# Appendix: The Abramov kinetic-energy density and the local virial theorem at bond critical points

## A.1 Conventions and premises

Hartree atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are in bohr ($a_0$), energies in hartree ($E_h$) and energy densities in $E_h a_0^{-3}$. The electron density $\rho(\mathbf r)$ is a number density and is therefore non-negative. Cartesian components carry the indices $i,j$, repeated Cartesian indices are summed, and $\partial_i=\partial/\partial x_i$.

A **bond critical point** $\mathbf r_b$ is a point at which $\nabla\rho=0$ and the Hessian $\partial_i\partial_j\rho$ has two negative eigenvalues and one positive eigenvalue. A subscript $b$ marks a value at this point. The Laplacian $\nabla^2\rho_b$ is the sum of the three eigenvalues.

The derivation rests on three premises.

**P1 (stationary state).** The $N$ electrons move among fixed nuclei, without a magnetic field, under the non-relativistic Hamiltonian $-\tfrac12\sum_{m}\nabla_m^2+U$, where $U(\mathbf r_1,\dots,\mathbf r_N)$ is their potential energy. The state $\Psi$ is a normalised bound eigenfunction of energy $E$. Since the Hamiltonian is real, $\Psi$ is taken real. The point of observation does not lie on a nucleus, and the surface terms of integrations by parts over all space vanish.

**P2 (independent electrons).** For the purpose of expressing the kinetic-energy density through $\rho$, the system is replaced by independent electrons of the same density. They fill all orbitals of $\hat h=-\tfrac12\nabla^2+v(\mathbf r)$ up to a Fermi level $\mu$, with $g$ electrons in each orbital. A closed shell has $g=2$ and a fully spin-polarised system has $g=1$.

**P3 (slow variation).** The potential $v$ is smooth, and at the point considered the local Fermi energy $u=\mu-v$ is positive, with $|\nabla v|^2\ll u^3$ and $|\partial_i\partial_j v|\ll u^2$. The densities are represented by their semiclassical series: they are expanded in the number of derivatives of $v$, Laplace transforms are inverted term by term, and the series is cut after second order.

Sections A.2 and A.3 use P1. Section A.4 adds P2 and P3.

## A.2 Two kinetic-energy densities

Set $\mathbf r_1=\mathbf r$, let $\nabla$ act on this coordinate, and abbreviate the integration over the remaining variables by

$$
\langle f\rangle=N\sum_{\text{spins}}\int f\,d^3r_2\cdots d^3r_N .
$$

The density, the gradient form $G$ of the kinetic-energy density and its Schrödinger form $K$ are defined by

$$
\rho=\langle\Psi^2\rangle,\qquad G=\tfrac12\langle|\nabla\Psi|^2\rangle,\qquad K=-\tfrac12\langle\Psi\nabla^2\Psi\rangle . \tag{A1}
$$

As an integral of squares, $G$ is non-negative. Differentiating $\rho$ twice gives

$$
\nabla^2\rho=2\langle|\nabla\Psi|^2\rangle+2\langle\Psi\nabla^2\Psi\rangle=4G-4K, \tag{A2}
$$

so that

$$
G=K+\tfrac14\nabla^2\rho . \tag{A3}
$$

By Gauss's theorem the Laplacian integrates to zero over all space. Hence $G$ and $K$ have the same integral, the total kinetic energy $T$.

## A.3 The local virial theorem

### Force balance

Define the symmetric stress tensor $\sigma_{ij}$ and the Ehrenfest force density $F_i$ by

$$
\sigma_{ij}=\tfrac14\,\partial_i\partial_j\rho-\langle\partial_i\Psi\,\partial_j\Psi\rangle,\qquad F_i=-\langle\Psi^2\,\partial_iU\rangle . \tag{A4}
$$

The divergence of the tensor is

$$
\partial_j\sigma_{ij}=\tfrac14\,\partial_i\nabla^2\rho-\langle\partial_i\partial_j\Psi\,\partial_j\Psi\rangle-\langle\partial_i\Psi\,\nabla^2\Psi\rangle .
$$

Its first term follows from the gradient of (A2):

$$
\tfrac14\,\partial_i\nabla^2\rho=\langle\partial_i\partial_j\Psi\,\partial_j\Psi\rangle+\tfrac12\langle\partial_i\Psi\,\nabla^2\Psi\rangle+\tfrac12\langle\Psi\,\partial_i\nabla^2\Psi\rangle .
$$

The terms with mixed second derivatives cancel, which leaves

$$
\partial_j\sigma_{ij}=\tfrac12\langle\Psi\,\partial_i\nabla^2\Psi-\partial_i\Psi\,\nabla^2\Psi\rangle . \tag{A5}
$$

The Schrödinger equation, solved for the Laplacian of the first electron, reads

$$
\nabla^2\Psi=2(U-E)\Psi-\sum_{m\ge2}\nabla_m^2\Psi .
$$

Insert this into (A5). Each electron $m\ge2$ contributes $-\tfrac12\langle\Psi\,\nabla_m^2(\partial_i\Psi)-(\partial_i\Psi)\,\nabla_m^2\Psi\rangle$, which vanishes by Green's second identity because $\mathbf r_m$ is integrated over all space. The potential term contributes

$$
\langle\Psi\,\partial_i[(U-E)\Psi]-(U-E)\Psi\,\partial_i\Psi\rangle=\langle\Psi^2\,\partial_iU\rangle .
$$

The result is the local balance of forces

$$
\partial_j\sigma_{ij}=-F_i . \tag{A6}
$$

### The virial field

The potential-energy density $V$ is defined as the virial field, the virial of the force density plus the divergence of the virial of the stress:

$$
V=x_iF_i+\partial_j(x_i\sigma_{ij}). \tag{A7}
$$

The product rule gives $\partial_j(x_i\sigma_{ij})=\sigma_{ii}+x_i\,\partial_j\sigma_{ij}$, and by (A6) the last term cancels $x_iF_i$. Thus $V=\sigma_{ii}$, which is independent of the choice of origin. Taking the trace of (A4) and using (A1) yields the **local virial theorem**

$$
V=\tfrac14\nabla^2\rho-2G . \tag{A8}
$$

The total energy density is defined as $H=G+V$. By (A8) and (A3),

$$
H=\tfrac14\nabla^2\rho-G=-K . \tag{A9}
$$

Integration over all space gives $\int V\,d^3r=-2T$ and $\int H\,d^3r=-T$. Equations (A8) and (A9) hold at critical and non-critical points alike, and they fix $V$ and $H$ once $\rho$ and $G$ are known.

## A.4 Gradient expansion of the kinetic-energy density

### Reduction to the Bloch density

Let $\varphi_n$ and $\epsilon_n$ be the real orthonormal orbitals and the energies of $\hat h$, with sums over $n$ including any continuum, and let $\theta$ be the unit step function. For the independent electrons of P2 the quantities in (A1) are sums over occupied orbitals. Since $-\tfrac12\nabla^2\varphi_n=(\epsilon_n-v)\varphi_n$,

$$
\rho=g\sum_n\theta(\mu-\epsilon_n)\,\varphi_n^2,\qquad K=g\sum_n\theta(\mu-\epsilon_n)\,(\epsilon_n-v)\,\varphi_n^2 .
$$

Writing $\epsilon_n-v=u-(\mu-\epsilon_n)$ splits $K$ into two parts:

$$
K=u\rho-P,\qquad P=g\sum_n\theta(\mu-\epsilon_n)\,(\mu-\epsilon_n)\,\varphi_n^2 . \tag{A10}
$$

For $\beta>0$ define the Bloch density $C(\mathbf r,\beta)=\sum_ne^{-\beta\epsilon_n}\varphi_n^2$, the diagonal element of $e^{-\beta\hat h}$. Integrating each orbital's contribution over $\mu$ from $\epsilon_n$ upward gives

$$
\int_{-\infty}^{\infty}\rho\,e^{-\beta\mu}\,d\mu=\frac{gC}{\beta},\qquad \int_{-\infty}^{\infty}P\,e^{-\beta\mu}\,d\mu=\frac{gC}{\beta^2}. \tag{A11}
$$

The single function $C$ therefore determines both $\rho$ and $K$.

### Expansion of the Bloch density

Define a function $w(\mathbf r,\mathbf k,\beta)$ by the action of $e^{-\beta\hat h}$ on a plane wave:

$$
e^{-\beta\hat h}\,e^{\mathrm i\mathbf k\cdot\mathbf r}=e^{\mathrm i\mathbf k\cdot\mathbf r}\,e^{-\beta(k^2/2+v)}\,w .
$$

Completeness of the plane waves then gives

$$
C=e^{-\beta v}\int\frac{d^3k}{(2\pi)^3}\,e^{-\beta k^2/2}\,w . \tag{A12}
$$

The function $\chi=e^{-\beta\hat h}e^{\mathrm i\mathbf k\cdot\mathbf r}$ obeys the Bloch equation $\partial_\beta\chi=\tfrac12\nabla^2\chi-v\chi$. Substituting the product form and dividing out the exponentials leads to

$$
\partial_\beta w=\tfrac12\nabla^2w+(\mathrm i\mathbf k-\beta\nabla v)\cdot\nabla w+\Big[-\mathrm i\beta\,\mathbf k\cdot\nabla v-\tfrac{\beta}{2}\nabla^2v+\tfrac{\beta^2}{2}|\nabla v|^2\Big]w ,
$$

with $w=1$ at $\beta=0$. Following P3, put $w=1+w_1+w_2$, where the index counts derivatives of $v$. At first order $\partial_\beta w_1=-\mathrm i\beta\,\mathbf k\cdot\nabla v$, so

$$
w_1=-\tfrac{\mathrm i}{2}\beta^2\,\mathbf k\cdot\nabla v .
$$

At second order the source terms are $\mathrm i\mathbf k\cdot\nabla w_1$, $-\mathrm i\beta(\mathbf k\cdot\nabla v)w_1$ and the last two terms of the bracket:

$$
\partial_\beta w_2=\tfrac{\beta^2}{2}(\mathbf k\cdot\nabla)^2v-\tfrac{\beta^3}{2}(\mathbf k\cdot\nabla v)^2-\tfrac{\beta}{2}\nabla^2v+\tfrac{\beta^2}{2}|\nabla v|^2 .
$$

Integration from $\beta=0$ gives

$$
w_2=\tfrac{\beta^3}{6}(\mathbf k\cdot\nabla)^2v-\tfrac{\beta^4}{8}(\mathbf k\cdot\nabla v)^2-\tfrac{\beta^2}{4}\nabla^2v+\tfrac{\beta^3}{6}|\nabla v|^2 .
$$

The Gaussian weight in (A12) integrates to $(2\pi\beta)^{-3/2}$. It removes $w_1$, which is odd in $\mathbf k$, and it replaces $k_ik_j$ by $\delta_{ij}/\beta$. The coefficient of $\beta^2\nabla^2v$ becomes $\tfrac16-\tfrac14=-\tfrac1{12}$, and that of $\beta^3|\nabla v|^2$ becomes $-\tfrac18+\tfrac16=\tfrac1{24}$. Hence

$$
C=\frac{e^{-\beta v}}{(2\pi\beta)^{3/2}}\Big[1-\frac{\beta^2}{12}\nabla^2v+\frac{\beta^3}{24}|\nabla v|^2\Big]. \tag{A13}
$$

### Density and kinetic energy in terms of the potential

Euler's integral for the gamma function gives, for $\nu>0$,

$$
\int_v^\infty\frac{(\mu-v)^{\nu-1}}{\Gamma(\nu)}\,e^{-\beta\mu}\,d\mu=\beta^{-\nu}e^{-\beta v}.
$$

The inverse transform of $\beta^{-\nu}e^{-\beta v}$ is thus $u^{\nu-1}/\Gamma(\nu)$. Multiplication by $\beta$ corresponds to differentiation with respect to $\mu$, which extends this rule to $\nu=-\tfrac12$ wherever $u>0$.

By (A11) and (A13), the three terms of $\rho$ have $\nu=\tfrac52,\tfrac12,-\tfrac12$, and those of $P$ have $\nu=\tfrac72,\tfrac32,\tfrac12$. Using $\Gamma(\nu+1)=\nu\Gamma(\nu)$ and $\Gamma(\tfrac12)=\sqrt\pi$, and extracting the common factor

$$
A=\frac{g}{(2\pi)^{3/2}\,\Gamma(5/2)}=\frac{2^{3/2}g}{6\pi^2},
$$

one obtains

$$
\rho=A\Big[u^{3/2}-\frac{\nabla^2v}{16\,u^{1/2}}-\frac{|\nabla v|^2}{64\,u^{3/2}}\Big], \tag{A14}
$$

$$
P=A\Big[\frac25u^{5/2}-\frac{u^{1/2}\,\nabla^2v}{8}+\frac{|\nabla v|^2}{32\,u^{1/2}}\Big].
$$

Relative to the leading term, the corrections in (A14) are proportional to $\nabla^2v/u^2$ and $|\nabla v|^2/u^3$, the small quantities of P3. Equation (A10) now gives

$$
K=A\Big[\frac35u^{5/2}+\frac{u^{1/2}\,\nabla^2v}{16}-\frac{3\,|\nabla v|^2}{64\,u^{1/2}}\Big]. \tag{A15}
$$

### Elimination of the potential

At zeroth order $\rho=Au^{3/2}$ and $K=\tfrac35Au^{5/2}$. Eliminating $u$ gives the Thomas–Fermi term $K=c_g\rho^{5/3}$, with

$$
c_g=\tfrac35A^{-2/3}=\frac3{10}\Big(\frac{6\pi^2}{g}\Big)^{2/3},\qquad c_2=\tfrac3{10}(3\pi^2)^{2/3},\qquad c_1=2^{2/3}c_2 . \tag{A16}
$$

To second order, the binomial expansion of (A14) yields

$$
c_g\rho^{5/3}=A\Big[\frac35u^{5/2}-\frac{u^{1/2}\,\nabla^2v}{16}-\frac{|\nabla v|^2}{64\,u^{1/2}}\Big].
$$

Subtraction from (A15) leaves

$$
K-c_g\rho^{5/3}=A\Big[\frac{u^{1/2}\,\nabla^2v}{8}-\frac{|\nabla v|^2}{32\,u^{1/2}}\Big]. \tag{A17}
$$

The right side is already of second order, so the zeroth-order density suffices to convert it into derivatives of $\rho$. With $\nabla u=-\nabla v$,

$$
\frac{|\nabla\rho|^2}{\rho}=\frac{9A}{4}\,\frac{|\nabla v|^2}{u^{1/2}},\qquad \nabla^2\rho=A\Big[-\frac32u^{1/2}\,\nabla^2v+\frac{3\,|\nabla v|^2}{4\,u^{1/2}}\Big].
$$

Write (A17) as $\kappa_1|\nabla\rho|^2/\rho+\kappa_2\nabla^2\rho$. Matching the terms in $\nabla^2v$ requires $-\tfrac32\kappa_2=\tfrac18$, so $\kappa_2=-\tfrac1{12}$. Matching those in $|\nabla v|^2$ requires $\tfrac94\kappa_1+\tfrac34\kappa_2=-\tfrac1{32}$, so $\kappa_1=\tfrac1{72}$. The conversion (A3) from $K$ to $G$ adds $\tfrac14$ to the coefficient of the Laplacian, and the second-order gradient expansion is

$$
G=c_g\rho^{5/3}+\frac1{72}\frac{|\nabla\rho|^2}{\rho}+\frac16\nabla^2\rho . \tag{A18}
$$

## A.5 Energy densities at a bond critical point

### The Abramov relations

At $\mathbf r_b$ the term in $|\nabla\rho|^2$ vanishes. Let the subscript A mark values that rest on (A18). For a closed shell the **Abramov kinetic-energy density** is

$$
G_{\mathrm A}=\tfrac3{10}(3\pi^2)^{2/3}\rho_b^{5/3}+\tfrac16\nabla^2\rho_b . \tag{A19}
$$

In the local virial theorem (A8) the Laplacian then acquires the coefficient $\tfrac14-\tfrac13=-\tfrac1{12}$:

$$
V_{\mathrm A}=-\tfrac35(3\pi^2)^{2/3}\rho_b^{5/3}-\tfrac1{12}\nabla^2\rho_b . \tag{A20}
$$

The sum of the two is

$$
H_{\mathrm A}=\tfrac1{12}\nabla^2\rho_b-\tfrac3{10}(3\pi^2)^{2/3}\rho_b^{5/3}. \tag{A21}
$$

Under P1–P3, all three energy densities at the critical point are therefore fixed by the two numbers $\rho_b$ and $\nabla^2\rho_b$. For full spin polarisation the terms in $\rho_b^{5/3}$ are multiplied by $2^{2/3}$, according to (A16).

The values from the wave function and those from (A19)–(A21) satisfy (A8) with the same Laplacian. If $\delta=G_{\mathrm A}-G_b$ is the error of the kinetic term, subtraction gives

$$
V_{\mathrm A}-V_b=-2\delta,\qquad H_{\mathrm A}-H_b=-\delta . \tag{A22}
$$

### The ratio of potential to kinetic energy density

At any point where $G>0$ and $V\le0$, division of (A8) by $G$ gives

$$
\frac{|V|}{G}=2-\frac{\nabla^2\rho}{4G}. \tag{A23}
$$

Under these two sign conditions, $|V|/G>2$ if and only if $\nabla^2\rho<0$. This equivalence follows from P1 without the gradient expansion. A negative Laplacian itself ensures $V<0$ through (A8). The sign condition on $V$ is needed for the converse, since $\nabla^2\rho>16G$ would give $V>2G$.

For the Abramov values, introduce

$$
t_b=c_g\rho_b^{5/3},\qquad y=\frac{\nabla^2\rho_b}{t_b},
$$

so that

$$
G_{\mathrm A}=t_b\Big(1+\frac y6\Big),\qquad V_{\mathrm A}=-t_b\Big(2+\frac y{12}\Big),\qquad H_{\mathrm A}=t_b\Big(\frac y{12}-1\Big). \tag{A24}
$$

The kinetic term is positive for $y>-6$, and in this range $V_{\mathrm A}$ is negative, so both sign conditions are met. For $y<-6$ the expansion gives a negative $G_{\mathrm A}$, which contradicts the definition (A1) and is inadmissible. In the admissible range,

$$
\frac{|V_{\mathrm A}|}{G_{\mathrm A}}=\frac{24+y}{12+2y}=2-\frac{3y}{12+2y}. \tag{A25}
$$

The derivative of this ratio is $-36/(12+2y)^2$, so the ratio falls monotonically. It diverges as $y\to-6$, equals 2 at $y=0$, equals 1 at $y=12$, where $H_{\mathrm A}$ changes sign, and tends to $\tfrac12$ as $y\to\infty$. The formulas thus distinguish three regimes.

| Range of $y$ | $\nabla^2\rho_b$ | $H_{\mathrm A}$ | $\lvert V_{\mathrm A}\rvert/G_{\mathrm A}$ |
|---|---|---|---|
| $-6<y<0$ | negative | negative | above 2 |
| $0<y<12$ | positive | negative | between 1 and 2 |
| $y>12$ | positive | positive | between 1/2 and 1 |

## A.6 Numerical illustration: the bond midpoint of H₂⁺

### The ground state

Take two protons at the given separation $R$ = 2 bohr. Let $r_{1}$ and $r_{2}$ here denote the distances of the single electron from them, and set $\xi=(r_1+r_2)/R$ and $\eta=(r_1-r_2)/R$. The potential is $v=-4\xi/[R(\xi^2-\eta^2)]$. On functions symmetric about the bond axis the Laplacian is

$$
\nabla^2=\frac{4}{R^2(\xi^2-\eta^2)}\Big[\partial_\xi(\xi^2-1)\partial_\xi+\partial_\eta(1-\eta^2)\partial_\eta\Big].
$$

Put $\Psi=\mathcal N X(\xi)Y(\eta)$ and $p^2=-ER^2/2$, where $E$ excludes the repulsion of the protons. The Schrödinger equation separates, with a constant $\Lambda$, into

$$
-[(1-\eta^2)Y']'-p^2\eta^2Y=\Lambda Y,\qquad -[(\xi^2-1)X']'+(p^2\xi^2-2R\xi)X=-\Lambda X . \tag{A26}
$$

The ground state has no nodes and is even in $\eta$, so it belongs to the lowest eigenvalue of each equation.

Expand $Y$ in the normalised Legendre polynomials $\bar P_l=\sqrt{l+1/2}\,P_l$ of even $l$. The recurrence $\eta\bar P_l=b_l\bar P_{l+1}+b_{l-1}\bar P_{l-1}$, with $b_l=(l+1)/\sqrt{(2l+1)(2l+3)}$ and $b_{-1}=0$, turns the first equation into a symmetric matrix with the non-zero elements

$$
M^{\eta}_{ll}=l(l+1)-p^2(b_l^2+b_{l-1}^2),\qquad M^{\eta}_{l,l+2}=-p^2b_lb_{l+1}.
$$

In the variable $s=2p(\xi-1)$ the operator of the second equation is

$$
-\partial_s\,s(s+4p)\,\partial_s+\tfrac14s^2+(p-R/p)s+p^2-2R .
$$

Expand $X$ in the orthonormal Laguerre functions $f_n=e^{-s/2}L_n(s)$, which satisfy

$$
-(sf_n')'+\tfrac14sf_n=(n+\tfrac12)f_n,
$$

$$
sf_n=(2n+1)f_n-(n+1)f_{n+1}-nf_{n-1},\qquad 2sf_n'=(n+1)f_{n+1}-f_n-nf_{n-1}.
$$

These relations give a symmetric tridiagonal matrix with

$$
M^{\xi}_{nn}=2n^2+2n+1+(2p-R/p)(2n+1)+p^2-2R,\qquad M^{\xi}_{n,n+1}=(n+1)(R/p-n-1).
$$

By (A26), $p$ is the value at which the lowest eigenvalues of the two matrices add to zero. With 8 Legendre and 16 Laguerre functions, the solution is $p$ = 1.48501 and $\Lambda$ = −0.81173, which gives $E$ = −1.10263 hartree.

The volume element is $(R/2)^3(\xi^2-\eta^2)\,d\xi\,d\eta\,d\phi$. For eigenvectors of unit length the normalisation is therefore

$$
\mathcal N^{-2}=\frac{\pi}{p}\Big(\frac R2\Big)^3\big(\overline{\xi^2}-\overline{\eta^2}\big),
$$

where the bars denote averages with the weights $X^2$ and $Y^2$.

### Density and curvatures at the midpoint

The midpoint has $\xi=1$ and $\eta=0$. Its density $\rho_b=\mathcal N^2X(1)^2Y(0)^2$ is 0.09903 $a_0^{-3}$, or 0.668 Å⁻³. Inversion symmetry makes $\nabla\Psi$, and with it $\nabla\rho$, vanish there.

Evaluating (A26) at the midpoint gives $Y''(0)=-\Lambda Y(0)$ and $2X'(1)=(\Lambda+p^2-2R)X(1)$. A displacement $z$ along the axis gives $\eta=2z/R$ at $\xi=1$. A displacement $d$ across the axis gives $\xi=1+2d^2/R^2$, to second order, at $\eta=0$. The Hessian therefore has one axial and two equal transverse eigenvalues,

$$
\lambda_\parallel=-\frac{8\Lambda}{R^2}\,\rho_b,\qquad \lambda_\perp=\frac{4(\Lambda+p^2-2R)}{R^2}\,\rho_b .
$$

Their values are 0.1608 $a_0^{-5}$ and −0.2581 $a_0^{-5}$, respectively, so the midpoint is a bond critical point. In the sum $\lambda_\parallel+2\lambda_\perp$ the separation constant cancels:

$$
\nabla^2\rho_b=4\rho_b\,(v_b-E),\qquad v_b=-4/R . \tag{A27}
$$

This gives a Laplacian of −0.3555 $a_0^{-5}$, or −8.57 Å⁻⁵. Direct differentiation of the truncated series for $X$ and $Y$ gives −0.3555 $a_0^{-5}$, in agreement.

### Energy densities

Since $\nabla\Psi=0$ at the midpoint, (A1) gives $G_b=0$. Equations (A8) and (A9) then give $V_b=H_b=\tfrac14\nabla^2\rho_b$, and $|V_b|/G_b$ has no finite value.

The single electron occupies one spin orbital, which corresponds to $g=1$. The table lists the results of (A24) and (A25) for this case and for the closed-shell formulas (A19)–(A21), $g=2$, applied to the same density. Energy densities are in $E_ha_0^{-3}$.

| Quantity | Wave function | Expansion, $g=1$ | Expansion, $g=2$ |
|---|---|---|---|
| $t_b$ | – | 0.0966 | 0.0609 |
| $y$ | – | -3.68 | -5.84 |
| $G$ | 0 | 0.0374 | 0.0016 |
| $V$ | -0.0889 | -0.1636 | -0.0921 |
| $H$ | -0.0889 | -0.1262 | -0.0905 |
| $\lvert V\rvert/G$ | no finite value | 4.4 | 57 |

Both values of $y$ lie between $-6$ and $0$. Both versions of the expansion therefore give $|V_{\mathrm A}|/G_{\mathrm A}>2$, as the negative Laplacian requires, and both reproduce the negative signs of $V_b$ and $H_b$. Because $G_b=0$, the error $\delta$ equals $G_{\mathrm A}$, and by (A22) $V_{\mathrm A}$ lies below $V_b$ by $2G_{\mathrm A}$ and $H_{\mathrm A}$ lies below $H_b$ by $G_{\mathrm A}$.

Equation (A25) makes $|V_{\mathrm A}|/G_{\mathrm A}$ a function of $y$ alone, so both versions of the expansion lie on the single curve plotted here on a logarithmic scale, whose three regimes meet at $y=0$ and $y=12$. For the midpoint of H₂⁺ at $R$ = 2 bohr, $g=1$ gives a ratio of 4.4 at $y$ = -3.68. With $g=2$ the same density gives $y$ = -5.84, close to the divergence at $y=-6$, and the ratio rises to 57.

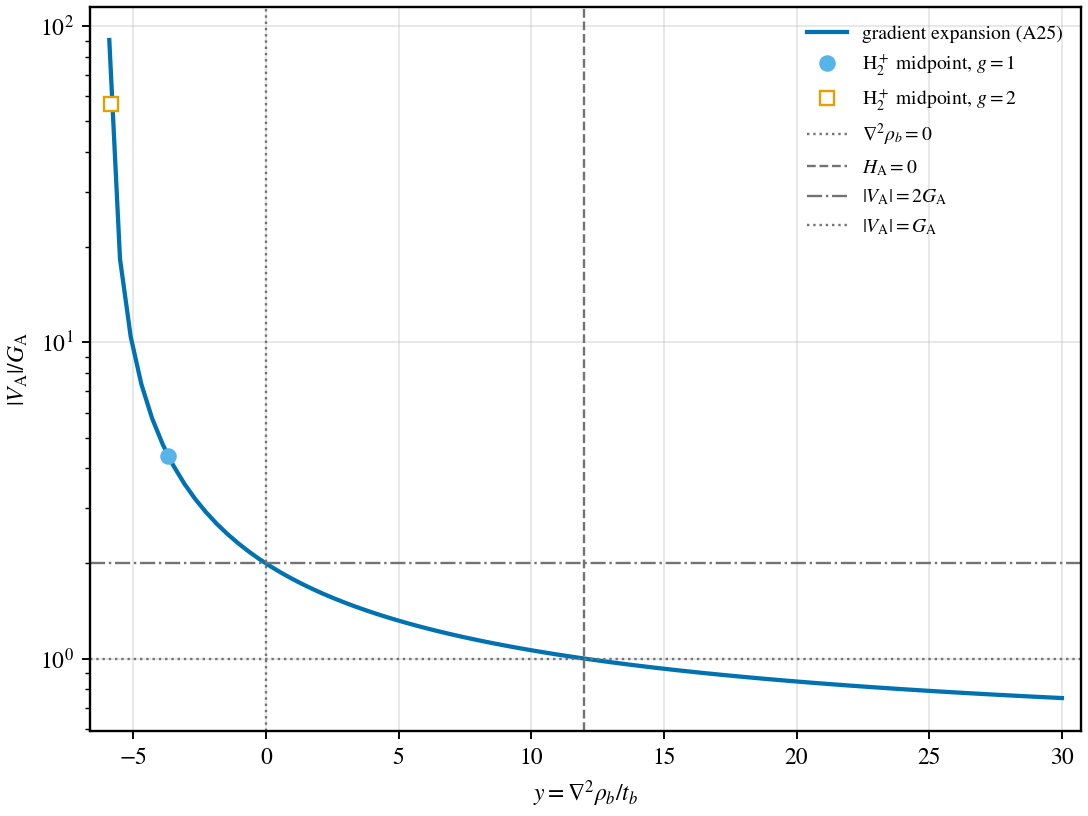

The magnitude of the Laplacian term in $G_{\mathrm A}$, relative to the Thomas–Fermi term, is $|y|/6$. It equals 0.61 for $g=1$ and 0.97 for $g=2$. In both cases the second-order term exceeds half the leading term, so the small correction presupposed in P3 is not realised at this point. The closed-shell value of $G_{\mathrm A}$ lies near the true value of zero because its two terms cancel to within 2.7 per cent of $t_b$.